Dear colleague,

Take your copper phthalocyanine (CuPc) film on C60 as a model: light creates excitons in the CuPc, they diffuse, and those that reach the C60 are harvested. How does the harvested fraction η respond when one condition is changed and the others are held? Below, each change is first judged by reasoning and then calculated.

THE MODEL

The film has thickness d = 20 nm and an assumed exciton diffusion length L = 10 nm. Excitons are generated uniformly at a rate G per volume, diffuse with a constant coefficient D, and decay in the bulk with a constant lifetime τ, so that L = √(Dτ). They do not interact with one another. The C60 face quenches perfectly: every exciton that arrives there is removed and counted as harvested. The opposite face reflects. All statements refer to the steady state.

The exciton density n obeys

D∇²n − n/τ + G = 0,

with n = 0 at the quenching face and zero normal slope at the reflecting face. Write n = Gτ(1 − u). Then

L²∇²u = u,

with u = 1 at the quenching face and zero normal slope at the reflecting one. What is harvested equals what is generated minus what decays, which is the volume integral of G − n/τ = Gu. Therefore η is the average of u over the CuPc volume.

The function u also has a meaning for single excitons. Its equation and boundary conditions are those of the probability that an exciton born at a given point reaches the C60 before it decays. Let T be the time a diffusing exciton would need to reach the C60 if it could not decay. It survives that long with probability exp(−T/τ), so

η = ⟨exp(−T/τ)⟩,

averaged over birthplaces and paths. This form carries most of the reasoning below.

Film. Measure z from the C60. The solution is u = cosh((d − z)/L)/cosh(d/L), and its average over the thickness is

η = (L/d) tanh(d/L).

Sphere. For a CuPc sphere of radius R surrounded by C60, the solution that stays finite at the centre is u = R sinh(r/L)/(r sinh(R/L)). Its average, with weight 3r²/R³, is

η = (3L/R)[coth(R/L) − L/R].

Mean arrival time. Without decay, the mean time m to reach the C60 obeys D∇²m = −1, with m = 0 at the C60. In the film m = z(2d − z)/(2D), and in the sphere m = (R² − r²)/(6D). The averages over birthplaces are

⟨T⟩ = d²/(3D) for the film,
⟨T⟩ = R²/(15D) for the sphere.

Because the exponential is convex, Jensen's inequality gives η ≥ exp(−⟨T⟩/τ). This provides a floor for η from the mean arrival time alone.

Your starting film has η = 0.482. Each change below starts again from this film.

1. TWICE THE LIGHT

Reasoning. Doubling G doubles the number of excitons, but it alters neither their paths nor their lifetime. The arrival time T keeps its distribution, so η should not change.

Calculation. G is absent from the film formula. The fraction stays at 0.482, while the exciton density and the harvested current both double.

2. TWICE THE THICKNESS

Reasoning. Keep G per volume fixed and double d. The mean arrival time grows fourfold, so η should fall. To see how far, look at the plane where the reflecting face used to be. The density rises with distance from the C60, so excitons now flow through this plane towards the C60. The original part of the film therefore works as before, with an extra supply at its back, and the harvest per area must rise. Since the generation per area has doubled, η must remain above half its former value.

Calculation. The new fraction is η = 0.250, a fall of 48.2 percent. The harvest per area, Gdη = GL tanh(d/L), rises by 3.66 percent. The second half of the film thus doubles the absorbing volume but adds little to the harvest.

3. HALF THE LIFETIME

Reasoning. Suppose an additional nonradiative decay channel halves τ and leaves D alone. The paths are the same, but each survival factor exp(−T/τ) is replaced by its square. Every factor is below one for T > 0, so η must fall. The average of a square is at least the square of the average, so the new η cannot lie below the square of the old one, 0.232.

Calculation. The diffusion length shrinks by a factor √2 to 7.07 nm, and the film formula gives η = 0.351. This is a fall of 27.2 percent.

For small changes, differentiate the logarithm of the film formula:

d ln η / d ln L = 1 − (2d/L)/sinh(2d/L).

Here this is 0.853. Since L varies as √τ, the response to lifetime is half as large, 0.427. A lifetime shorter by 10 percent should then lower η by 4.27 percent to first order; the full formula gives 4.45 percent.

4. HALF THE DIFFUSION COEFFICIENT

Reasoning. Now halve D and leave τ alone. Every path is traversed at half the pace, so all arrival times double. The ratio T/τ changes just as it did when τ was halved, and η must fall by the same amount.

The exciton population, however, should respond in opposite directions. An exciton remains in the film until it is harvested or decays, whichever happens first. A shorter lifetime shortens this stay; slower diffusion lengthens it. At fixed G, the mean density is G times the mean stay, so it should fall in the first case and rise in the second.

Calculation. The fraction is again η = 0.351. The mean density is Gτ(1 − η). Halving τ multiplies it by 0.626, whereas halving D multiplies it by 1.25.

This gives you a way to tell the two causes apart. If the radiative rate per exciton is unchanged, the light emitted by the film is proportional to the mean density. With the same loss of harvest, weaker emission then points to a shorter lifetime, and stronger emission points to slower diffusion.

5. C60 ON BOTH FACES

Reasoning. Replace the reflecting face by a second, equally perfect C60 interface, with d and G unchanged. An exciton is now harvested at whichever face it reaches first, so T can only become shorter and η must rise.

The size can be bracketed. By symmetry no net current crosses the midplane, so each half behaves as a film of thickness d/2 with a reflecting back. The mean arrival time drops to a quarter, and the convexity floor becomes exp(−d²/(12L²)) = 0.717. For a ceiling, consider one face at a time. Its share of the harvest cannot exceed what it would collect if the other face reflected, because a reflected exciton gets further chances to return. The new η therefore cannot exceed twice the old one, 0.964.

Calculation. Putting d/2 for d in the film formula gives

η = (2L/d) tanh(d/(2L)) = 0.762.

The fraction and the harvest per area both rise by 58.0 percent.

Compare this with simply halving the thickness of the original film. That gives the same η, but from half the CuPc, so the harvest per area falls by 21.0 percent. Equal fractions do not mean equal currents.

6. SPHERES WITH THE SAME GREATEST DEPTH

Reasoning. Change the shape of the CuPc from a film to separate spheres embedded in C60, with R = d = 20 nm. The most remote exciton is then as far from the C60 as it was in the film. Two things speed up the harvest. A larger share of the volume lies near the surface, because the outer shells are the largest. In addition, diffusion in three dimensions gives the radial coordinate an average outward drift of 2D/r.

Both raise η. The mean arrival time falls from d²/(3D) to d²/(15D), a factor of 5, and the convexity floor is exp(−d²/(15L²)) = 0.766.

Calculation. The sphere formula gives η = 0.806, which is 1.67 times the value for the film.

7. SPHERES WITH THE SAME INTERFACE AREA PER VOLUME

Reasoning. One might instead compare shapes that have equal C60 interface per volume of CuPc. A film with one active face has 1/d, and a sphere has 3/R. Equality requires R = 3d = 60.0 nm.

Now the two influences compete: the outward drift still helps, but many excitons start deeper than any did in the film. The limits show which influence prevails there.

For d much smaller than L, nearly all excitons arrive, and the lost fraction is ⟨T⟩/τ to leading order. The sphere has ⟨T⟩ = 9d²/(15D) = 3d²/(5D), which is 9/5 of the film's value, so it loses more.

For d much larger than L, both hyperbolic functions approach one. The film then has η = L/d and the sphere η = (L/d)[1 − L/(3d)], so the sphere again harvests less.

With the same sign in both limits, a decrease is the natural prediction at d/L = 2.00. Its size can be estimated from the second limit, whose ratio of sphere to film is 1 − L/(3d) = 0.833.

Calculation. The full sphere formula gives η = 0.417. The ratio to the film is 0.864, so changing the shape at constant interface per volume lowers the fraction by 13.6 percent.

Cases 6 and 7 therefore answer different questions. Spheres beat your film when the greatest depth is held fixed, and lose to it when the interface area per volume is held fixed. Interface area per volume alone does not fix η; the shape of the domains matters too.

Do both verdicts hold for films thinner or thicker than yours? The plot shows η against d for the film and for the two choices of sphere, with L held at 10 nm. Throughout the range shown, the spheres of equal greatest depth (R = d) lie above the film and those of equal interface area per volume (R = 3d) lie below it.

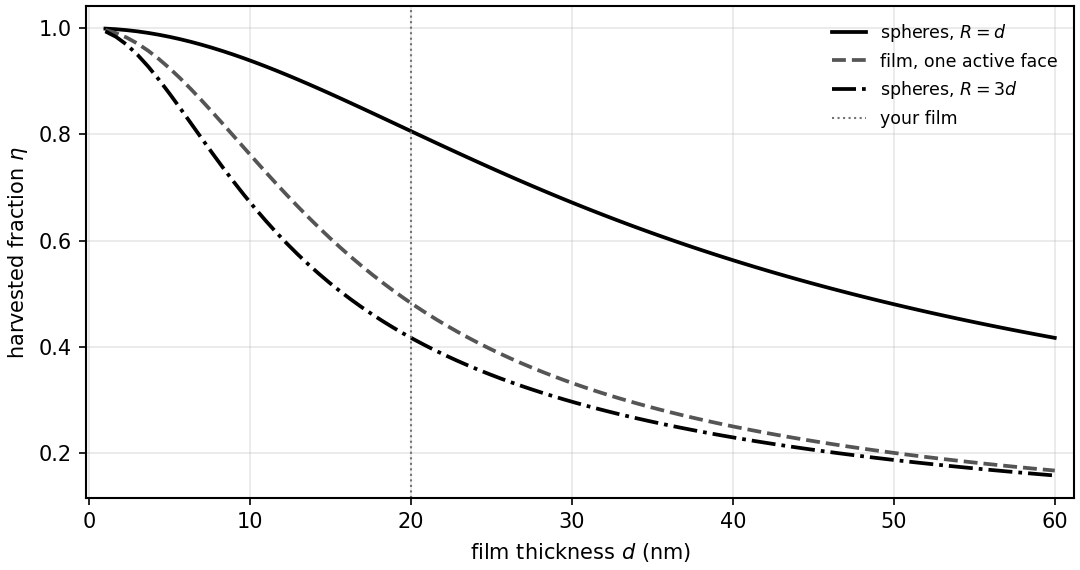

